\section{The subband energy in the oxide-penetration probability}

\subsection{Model and leading result}

An electron in a channel at $x>0$ is pressed by a uniform field of magnitude $F$ against an oxide at $x<0$. Its potential energy is $qFx$ in the channel, with $q>0$ the elementary charge, and has the constant value $U$ in the oxide. The zero of energy is the conduction-band edge on the channel side of the interface. The effective masses normal to the interface are $m_s$ in the channel and $m_{ox}$ in the oxide, and
\begin{equation}
r=\frac{m_{ox}}{m_s}
\end{equation}
is their ratio. The oxide is thick enough to be extended to $x\to-\infty$, the in-plane wave vector is zero, and both $\psi$ and $\psi'/m$ are continuous at $x=0$. The wave function is real and normalised over both layers.

Under these premises the probability of finding the electron in the oxide has the leading form
\begin{equation}
P_0=\frac{m_{ox}^2\,qF}{m_s\hbar^2\kappa^3},
\qquad
\kappa=\frac{\sqrt{2m_{ox}U}}{\hbar}.
\label{eq:leading}
\end{equation}
No subband index appears in it. The assumption examined here is the one that removes the index: the subband energy $E_n$ is neglected against the barrier height $U$. The derivation below keeps $E_n$, so that each place where it would be dropped is visible.

\subsection{Where the assumption enters}

\paragraph{First place: the decay constant.}
For $E_n<U$ the wave function in the oxide is
\begin{equation}
\psi(x)=\psi(0)\,e^{\kappa_n x},
\qquad
\kappa_n=\frac{\sqrt{2m_{ox}(U-E_n)}}{\hbar}=\kappa\sqrt{1-\varepsilon_n},
\qquad
\varepsilon_n=\frac{E_n}{U}.
\end{equation}
Continuity of $\psi'/m$ relates the interface value to the slope $\psi'(0^+)$ on the channel side,
\begin{equation}
\psi(0)=\frac{r\,\psi'(0^+)}{\kappa_n},
\label{eq:match}
\end{equation}
and integration of $\psi^2$ over the oxide gives
\begin{equation}
P_n=\frac{\psi(0)^2}{2\kappa_n}=\frac{r^2\,\psi'(0^+)^2}{2\kappa_n^3}.
\label{eq:tail}
\end{equation}
Neglect of $E_n$ replaces $\kappa_n$ by $\kappa$ here.

\paragraph{Second place: the slope at the interface.}
In the channel the Schr\"odinger equation reads
\begin{equation}
\frac{\hbar^2}{2m_s}\psi''+(E_n-qFx)\psi=0 .
\end{equation}
Multiplication by $2\psi'$ and use of the product rule give
\begin{equation}
\frac{d}{dx}\left[\frac{\hbar^2}{2m_s}\psi'^2+(E_n-qFx)\psi^2\right]=-qF\psi^2 .
\end{equation}
The bracket vanishes for $x\to\infty$, and the integral of $\psi^2$ over the channel is $1-P_n$. Integration from $0$ to $\infty$ therefore yields
\begin{equation}
\frac{\hbar^2}{2m_s}\psi'(0^+)^2+E_n\psi(0)^2=qF\,(1-P_n).
\label{eq:force}
\end{equation}
This is a balance of forces: the mean push of the field on the channel charge equals the push of the interface on the wave function. If the term with $E_n$ is dropped and $P_n$ is neglected against 1, the squared slope is $2m_sqF/\hbar^2$ for every subband. Insertion into \eqref{eq:tail}, with $\kappa_n$ replaced by $\kappa$, gives \eqref{eq:leading}.

\subsection{The correction}

Now $E_n$ is retained in both places. With \eqref{eq:match}, the second term of \eqref{eq:force} divided by the first is
\begin{equation}
\frac{2m_sE_n}{\hbar^2}\,\frac{r^2}{\kappa_n^2}
=\frac{rE_n}{U-E_n}
=\frac{r\varepsilon_n}{1-\varepsilon_n}.
\end{equation}
The squared slope is thus
\begin{equation}
\psi'(0^+)^2=\frac{2m_sqF}{\hbar^2}\,
\frac{1-P_n}{1+r\varepsilon_n/(1-\varepsilon_n)} .
\end{equation}
Equation \eqref{eq:tail} then becomes
\begin{equation}
\frac{P_n}{1-P_n}
=P_0\,\frac{(1-\varepsilon_n)^{-3/2}}{1+r\varepsilon_n/(1-\varepsilon_n)}
=\frac{P_0}{\sqrt{1-\varepsilon_n}\,\left[1+(r-1)\varepsilon_n\right]} .
\label{eq:closed}
\end{equation}
No expansion has been made up to this point. To first order in $\varepsilon_n$ the factor multiplying $P_0$ is
\begin{equation}
1+\left(\frac32-r\right)\varepsilon_n .
\label{eq:first}
\end{equation}

The two contributions have opposite signs. The term $\tfrac32\varepsilon_n$ comes from the slower decay in the oxide: a smaller $\kappa_n$ raises the interface value and lengthens the tail. The term $-r\varepsilon_n$ comes from the force balance: part of the push is carried by the density at the interface, which leaves a smaller slope. For $r<3/2$ a higher subband energy raises the probability to this order, for $r>3/2$ it lowers it, and at $r=3/2$ the linear term vanishes.

\subsection{The energy and the order of the other terms}

To evaluate \eqref{eq:first}, the energy is needed to leading order. With the length
\begin{equation}
\ell=\left(\frac{\hbar^2}{2m_sqF}\right)^{1/3}
\end{equation}
the decaying channel solution is proportional to $\mathrm{Ai}(x/\ell-z_n)$, where $z_n=E_n/(qF\ell)$. The matching condition \eqref{eq:match} becomes
\begin{equation}
\frac{\mathrm{Ai}(-z_n)}{\mathrm{Ai}'(-z_n)}=\frac{r}{\kappa_n\ell}.
\label{eq:eigen}
\end{equation}
Let $-a_n$ be the $n$th zero of $\mathrm{Ai}$, with $a_1=2.338$ and $a_2=4.088$. For large $\kappa\ell$, at fixed $r$ and $n$, the left side is $a_n-z_n$ to leading order, so that
\begin{equation}
z_n\simeq a_n-\frac{r}{\kappa\ell}.
\end{equation}
Since $qF\ell/U=r/(\kappa\ell)^2$, the energy ratio and the leading probability are
\begin{equation}
\varepsilon_n\simeq\frac{a_nr}{(\kappa\ell)^2}-\frac{r^2}{(\kappa\ell)^3},
\qquad
P_0=\frac{r^2}{2(\kappa\ell)^3}.
\end{equation}
The shift of the level by the finite barrier and the factor $1-P_n$ thus enter the relative correction at third order in $1/(\kappa\ell)$, whereas $\varepsilon_n$ itself begins at second order. The first correction is
\begin{equation}
\boxed{\;
P_n\simeq P_0\left[1+\left(\frac32-\frac{m_{ox}}{m_s}\right)\frac{a_n\,qF\ell}{U}\right]
\;}
\label{eq:result}
\end{equation}

A field in the oxide does not change this order. Let the barrier fall with depth $y=-x$ as $U-qF_{ox}y$, and put $g=2m_{ox}qF_{ox}/\hbar^2$. With $E_n$ set to zero in this term, the decaying solution to first order in $g$, normalised to 1 at $y=0$, is
\begin{equation}
u(y)=e^{-\kappa y}\left[1+\frac{g\,y}{4\kappa^2}+\frac{g\,y^2}{4\kappa}\right].
\end{equation}
Its slope at $y=0$ is $-\kappa\,[1-g/(4\kappa^3)]$, and the integral of $u^2$ is $[1+g/(2\kappa^3)]/(2\kappa)$. By the matching condition, the probability is proportional to this integral divided by the squared slope. The tilt therefore multiplies $P_0$ by
\begin{equation}
1+\frac{g}{\kappa^3}=1+\frac{qF_{ox}}{\kappa U}
=1+\frac{F_{ox}}{F}\,\frac{r}{(\kappa\ell)^3},
\label{eq:tilt}
\end{equation}
which is again a third-order correction at fixed $F_{ox}/F$.

\subsection{Size for a GaN channel under Al$_2$O$_3$}

Consider a model of a GaN channel under Al$_2$O$_3$ with a channel field of $1$ MV/cm. The model uses the assumed masses $m_s=0.2\,m_e$ and $m_{ox}=0.4\,m_e$, where $m_e$ is the free-electron mass, and an assumed barrier $U=2$ eV. The results below are those of this model.

The scales are $\ell=1.24$ nm, $qF\ell=0.124$ eV and $\kappa=4.58$ nm$^{-1}$, which give $\kappa\ell=5.68$. The leading probability is
\begin{equation}
P_0=1.09\,\% .
\end{equation}
The mass ratio is $r=2.0$, so the coefficient $\tfrac32-r$ is negative. The table compares the relative correction from \eqref{eq:result} with the value of $P_n/P_0-1$ obtained without expansion, by solving \eqref{eq:eigen} for the energy and inserting it in \eqref{eq:closed}.

\begin{center}
\begin{tabular}{lcc}
\hline
 & $n=1$ & $n=2$ \\
\hline
Leading energy $a_nqF\ell$ (eV) & $0.290$ & $0.507$ \\
Leading ratio $a_nqF\ell/U$ & $0.145$ & $0.253$ \\
First correction (\%) & $-7.25$ & $-12.7$ \\
Energy $E_n$ from \eqref{eq:eigen} (eV) & $0.247$ & $0.465$ \\
$P_n/P_0-1$ without expansion (\%) & $-5.91$ & $-8.31$ \\
$P_n$ without expansion (\%) & $1.03$ & $1.00$ \\
\hline
\end{tabular}
\end{center}

For the lowest subband the first correction is $-7.25\,\%$ of $P_0$, and the complete change in the flat-barrier model is $-5.91\,\%$. In both subbands the first correction has the right sign and overstates the magnitude of the change; the difference is the sum of all higher terms. The equality of the subbands is lifted: the second subband has the smaller probability in the oxide, although its energy lies closer to the top of the barrier. The reduced slope at the interface outweighs the slower decay.

For which oxide masses does the subband energy raise the probability in the oxide, and for which does it lower it? The plot shows the relative change against $m_{ox}/m_e$, without expansion and as the first correction, with $m_s=0.2\,m_e$, $U=2$ eV and the channel field of $1$ MV/cm held fixed. The first correction changes sign exactly at $r=3/2$ in both subbands, and the full change does so close to this ratio, with a rise for lighter and a reduction for heavier oxide masses.

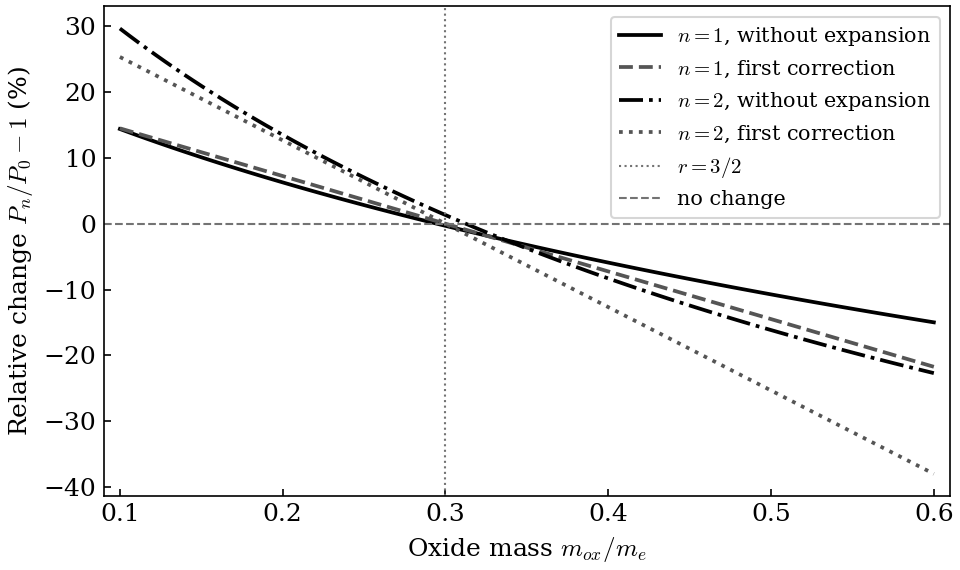

For an assumed oxide field of $1$ MV/cm, the tilt term of \eqref{eq:tilt} is $1.09\,\%$. It is smaller in magnitude than the first energy correction of either subband.

The correction also changes the dependence on field. At fixed masses and barrier, $P_0$ is proportional to $F$ and $qF\ell$ to $F^{2/3}$. To first order, \eqref{eq:result} gives
\begin{equation}
\frac{d\ln P_n}{d\ln F}
=1+\frac23\left(\frac32-r\right)\frac{a_nqF\ell}{U}.
\end{equation}
For the lowest subband of the model this exponent is $0.952$ in place of 1. Neglect of the subband energy thus affects the magnitude of the oxide probability, its equality among subbands and its proportionality to the field.